THREE-BODY LOSS OF A BOSE GAS AT UNITARITY

1. Premises

(i) A uniform gas contains bosons A (mass M, density n_A) and atoms B (mass m, density n_B), each in one internal state. We count events in which two A and one B recombine and all three leave the gas. The event coefficient K is defined by

dn_B/dt = −n_A² n_B K,  dn_A/dt = −2 n_A² n_B K.  (1)

(ii) A and B interact with zero range and scattering length a. As their distance r → 0, with their centre of mass and the third atom fixed, ψ → C(1/r − 1/a) + O(r). We set 1/a = 0, so the constant term vanishes and there is no shallow dimer. The A atoms do not interact with each other.

(iii) Recombination into deeply bound molecules takes place in a three-body region of size of order R₀, with kR₀ ≪ 1 for thermal wave numbers k. It is described by an energy-independent boundary condition. Channels with a repulsive barrier take the solution that is regular at the origin.

(iv) The gas is dilute: n_A λ(μ)³ ≪ 1 and n_B λ(μ)³ ≪ 1. Here μ is the A–B reduced mass and λ(μ) = √(2πħ²/(μ k_B T)) its thermal wavelength. Incoming triples have a Boltzmann distribution at temperature T.

The time factor is exp(−iEt/ħ). A one-component gas of identical bosons (M = m, all three pairs resonant, density n) is treated alongside. Its loss coefficient is defined by dn/dt = −L₃n³.

2. Coordinates

Label the A atoms 1, 2 and the B atom 3. The Jacobi vectors and their reduced masses are

r = r₃ − r₁,  ρ = r₂ − (M r₁ + m r₃)/(M + m),

μ = Mm/(M + m),  ν = M(M + m)/(2M + m).

Define a three-body mass μ₃ and an angle φ between 0 and π/2:

μ₃ = √(μν) = M √(m/(2M + m)),  sin φ = M/(M + m).  (2)

Then cos²φ = m(2M + m)/(M + m)² = μ/ν. With the scaled vectors x = √(μ/μ₃) r and y = √(ν/μ₃) ρ, the relative motion away from contact obeys

(∇_x² + ∇_y² + k²)ψ = 0,  E = ħ²k²/(2μ₃).  (3)

Write the lengths of these vectors as x = R cos β and y = R sin β. Since μ₃R² is the sum of mass times squared distance from the centre of mass, the hyperradius R is unchanged by exchange of like atoms.

3. Separation at 1/a = 0

The contact condition contains no length, so we seek ψ = F(R)Φ/R², with Φ a function of the five angles. The 1/r singularity is isotropic in x. The term singular at the 1–3 contact therefore carries the total angular momentum ℓ in y. With X₁₂ the exchange of the two bosons,

Φ = (1 + X₁₂) [u(β)/sin 2β] Y_ℓ(ŷ),

where Y_ℓ is a spherical harmonic.

Because R² sin 2β = 2xy, the first term of ψ is proportional to Fu Y_ℓ/(xy). On the product Fu the Laplacian acts as ∂²/∂x² + ∂²/∂y² − ℓ(ℓ + 1)/y². In the polar coordinates R, β, equation (3) separates with a constant s²:

−u″ + ℓ(ℓ + 1)u/sin²β = s²u,  u(0) = 0,  (4)

F″ + F′/R + (k² − s²/R²)F = 0.  (5)

The condition u(0) = 0 keeps ψ finite at y = 0.

Now let r → 0 at fixed ρ. Then β = π/2 − δ with δ = x/y + O(x³), and R = y + O(x²). The direct term becomes

u(β)/sin 2β = u(π/2)/(2δ) − u′(π/2)/2 + O(δ).

At r = 0 the exchanged Jacobi vectors are −ρ and −ρ sin φ. Their hyperangle has tangent √(ν/μ) sin φ = tan φ, so it equals φ. The direction of y is reversed, which gives a factor (−1)^ℓ. The exchanged term thus adds the constant (−1)^ℓ u(φ)/sin 2φ. By (ii) the constants must cancel:

u′(π/2) = (−1)^ℓ 2w u(φ)/sin 2φ.  (6)

Here w = 1 for AAB. Three identical bosons have two equal exchanged terms, so w = 2 and φ = π/6.

The angular problem is self-adjoint and does not contain R. Its eigenfunctions form a complete orthogonal set of channels with real s², which the radial motion does not couple. Eigenfunctions without a contact singularity are free hyperspherical harmonics, with s ≥ 2.

4. Which channels reach short range

For s² > 0, (iii) selects the Bessel function F = J_s(kR). It carries no net flux, and its square at R₀ is of order (kR₀)^(2s), which vanishes as kR₀ → 0. Loss requires a channel without a barrier.

Put s² = −σ² with σ ≥ 0. Equation (4) becomes u″ = Vu, with V = ℓ(ℓ + 1)/sin²β + σ² ≥ 0. A solution starting as β^(ℓ+1) stays positive and increasing. With v = u′/u, condition (6) reads g_ℓ(σ) = (−1)^ℓ, where

g_ℓ(σ) = 2w u(φ)/[u′(π/2) sin 2φ] = 2w exp(−∫ v dβ)/[v(π/2) sin 2φ]

and the integral runs from φ to π/2. Since g_ℓ > 0, odd ℓ gives no root.

For two solutions with V₂ > V₁, the Wronskian u₁u₂′ − u₂u₁′ starts at zero and has derivative (V₂ − V₁)u₁u₂ > 0. Hence v₂ > v₁, and g_ℓ decreases with both σ and ℓ.

For ℓ = 0, u = sinh σβ. The function g₀ falls from 2wφ/sin 2φ > 1 at σ = 0 to zero as σ → ∞. There is one root σ = s₀, the Efimov channel:

s₀ cosh(πs₀/2) = 2w sinh(s₀φ)/sin 2φ.  (7)

For ℓ = 2 and σ = 0, substitution verifies u = β(1 + 3 cot²β) − 3 cot β, with u′(π/2) = 4. We restrict the masses by

g₂(0) = w [φ(1 + 3 cot²φ) − 3 cot φ]/(2 sin 2φ) < 1.  (8)

By monotonicity no even ℓ ≥ 2 then has a root. Under (8), the Efimov channel is the only one that reaches short range.

5. Loss probability in the Efimov channel

For kR ≪ 1, (5) with s = is₀ has the solutions R^(±is₀). The radial flux is proportional to R Im(F*F′), so the upper sign is outgoing and the lower sign ingoing, with equal flux for equal amplitude. The boundary condition of (iii) is written

F ∝ (R/R₀)^(−is₀) − e^(−2η) (R/R₀)^(is₀).  (9)

The reflection phase is absorbed in R₀. The inelasticity parameter η > 0 fixes the fraction 1 − e^(−4η) of the ingoing flux that is lost on one visit.

For general kR the solution is

F = c₋ J_(−is₀)(kR) + c₊ J_(is₀)(kR).

At small argument J_(±is₀)(z) → (z/2)^(±is₀)/Γ(1 ± is₀). Matching to (9) gives

b = c₊/c₋ = −e^(−2η) e^(−iθ),

θ(k) = 2s₀ ln(kR₀/2) − 2 arg Γ(1 + is₀).  (10)

At large argument

J_(±is₀)(z) → (2πz)^(−1/2) [e^(±πs₀/2) e^(i(z − π/4)) + e^(∓πs₀/2) e^(−i(z − π/4))].

Set ε = exp(−πs₀). A solution with no wave arriving from infinity has c₋/c₊ = −ε. So a wave leaving the short-range region is sent back to it with an amplitude s₁₁ of modulus

|s₁₁| = ε = exp(−πs₀).  (11)

For the solution that obeys (9), the ratio of outgoing to incoming amplitude at large R is

S = (ε + b)/(1 + εb).

The loss probability is P = 1 − |S|². Use |1 + εb|² − |ε + b|² = (1 − ε²)(1 − |b|²) and put q = ε e^(−2η):

P = (1 − ε²)(1 − e^(−4η))/(1 − 2q cos θ + q²).  (12)

6. Thermal flux

By (iv), a three-body state of total energy E_tot has mean occupation z_A² z_B exp(−E_tot/(k_B T)), with fugacities z_A = n_A λ(M)³ and z_B = n_B λ(m)³. The states are already symmetrised, so no further factor for identical atoms enters.

The sum over centre-of-mass states gives 1/λ(2M + m)³ per unit volume. Since M²m/(2M + m) = μ₃²,

λ(M)⁶ λ(m)³/λ(2M + m)³ = [2πħ²/(μ₃ k_B T)]³.

One radial channel holds dk/(2π) incoming states per unit length, moving at speed (1/ħ) dE/dk. It therefore delivers dE/(2πħ) states per unit time. Multiply by the occupation and by P, integrate over E, and divide by n_A² n_B:

K = [2πħ²/(μ₃ k_B T)]³ ∫₀^∞ P exp(−E/(k_B T)) dE/(2πħ).

With ξ = E/(k_B T) this is

K = K_max ⟨P⟩,  K_max = 4π²ħ⁵/[μ₃³ (k_B T)²],  ⟨P⟩ = ∫₀^∞ P e^(−ξ) dξ.  (13)

As P ≤ 1, K cannot exceed the unitarity limit K_max.

7. The thermal average

Let k_T = √(2μ₃ k_B T)/ħ and θ_T = θ(k_T). Then (10) gives θ = θ_T + s₀ ln ξ. For q < 1, summing two geometric series gives

1/(1 − 2q cos θ + q²) = [1 + 2 Σ q^j cos jθ]/(1 − q²),

with j = 1, 2, … The series converges uniformly and may be integrated term by term. Euler's integral gives ∫₀^∞ ξ^(ijs₀) e^(−ξ) dξ = Γ(1 + ijs₀). Hence

K = K₀ [(1 − ε²)/(1 − q²)] {1 + 2 Σ q^j Re[Γ(1 + ijs₀) exp(ijθ_T)]},  (14)

K₀ = 4π²ħ⁵ (1 − e^(−4η))/[μ₃³ (k_B T)²].  (15)

These hold under (i)–(iv) and (8).

The temperature enters T²K through θ_T = s₀ ln T + constant. So T²K is log-periodic: it repeats when T is multiplied by exp(2π/s₀). Its first harmonic has relative amplitude 2qG, where

G = |Γ(1 + is₀)| = √(πs₀/sinh πs₀).

The modulus |Γ(1 + ijs₀)| decreases with j, so the modulation in (14) is at most 2qG/(1 − q) in magnitude. The factor (1 − ε²)/(1 − q²) lies between 1 − ε² and 1. Together these give

|K/K₀ − 1| ≤ Δ = ε² + 2qG/(1 − q).  (16)

For three identical bosons the count of section 6 gives Kn³ events per unit volume and time, with μ₃ = m/√3. Each event removes three atoms, so K = L₃/3. Equation (15) becomes

L₃ ≈ 36√3 π² ħ⁵ (1 − e^(−4η))/[m³ (k_B T)²].  (17)

With w = 2 and φ = π/6, (8) holds with g₂(0) = 0.046, and (7) gives s₀ = 1.006. Then |s₁₁| = 0.042, and the period is a factor 515 in T. Since q ≤ ε, (16) shows that L₃ differs from the right side of (17) by at most 4.8 % of that value, for any η.

8. Illustration: Cs–Cs–Li

Take A = ¹³³Cs with M = 132.905 amu and B = ⁶Li with m = 6.015 amu. The Cs–Li interaction is resonant, and the model sets the Cs–Cs interaction to zero as in (ii).

Equation (2) gives μ₃ = 19.77 amu and φ = 1.275 rad. Condition (8) holds, with g₂(0) = 0.644. Equation (7) with w = 1 gives s₀ = 1.983. Thus |s₁₁| = 0.00197, and T²K repeats when T is multiplied by 23.8.

Take T = 10⁻⁶ K, n_Cs = 10¹¹ cm⁻³ and n_Li = 10¹⁰ cm⁻³. Assume the model parameters η = 0.2 and R₀ = 5 nm; results that depend on them belong to the model. The small quantities of (iii) and (iv) are k_T R₀ = 0.045 and, for the denser species, n_Cs λ(μ)³ = 0.039.

Unitarity limit (13): K_max = 7.63 × 10⁻²³ cm⁶/s.

Loss per visit: 1 − e^(−4η) = 0.551.

Smooth law (15): K₀ = 4.2041 × 10⁻²³ cm⁶/s.

Full series (14): K = 4.2026 × 10⁻²³ cm⁶/s.

The first harmonic has relative amplitude 2qG = 4.14 × 10⁻⁴. The deviation K/K₀ − 1 = −3.54 × 10⁻⁴ lies within the bound Δ = 4.19 × 10⁻⁴. By (1), the initial loss rate per Li atom is n_Cs² K = 0.420 s⁻¹, and that per Cs atom is 2 n_Cs n_Li K = 0.0841 s⁻¹.

The deviation K/K₀ − 1 from (14) is plotted against T for Cs–Cs–Li, with R₀ = 5 nm, for η = 0.2 and two larger values; the densities are taken low enough for (iv) to hold at each T. It repeats when T is multiplied by 23.8, and for η = 0.2 it almost reaches the bounds ±Δ of (16). A larger η leaves the phase unchanged and reduces the amplitude in proportion to e^(−2η).

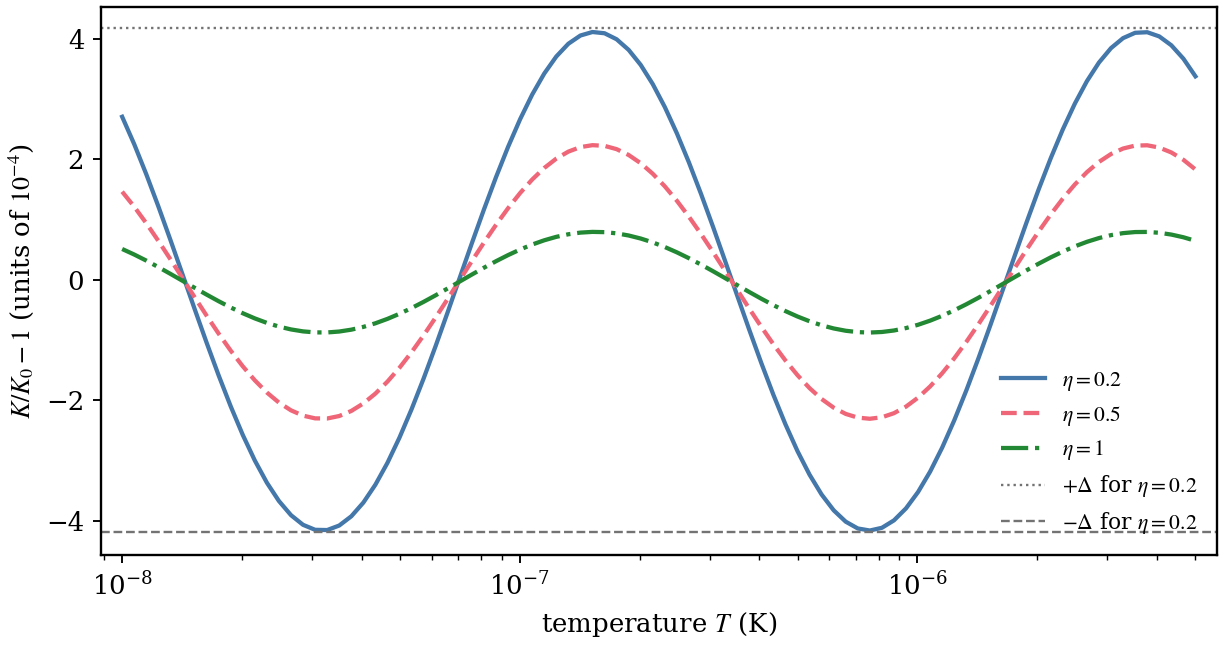

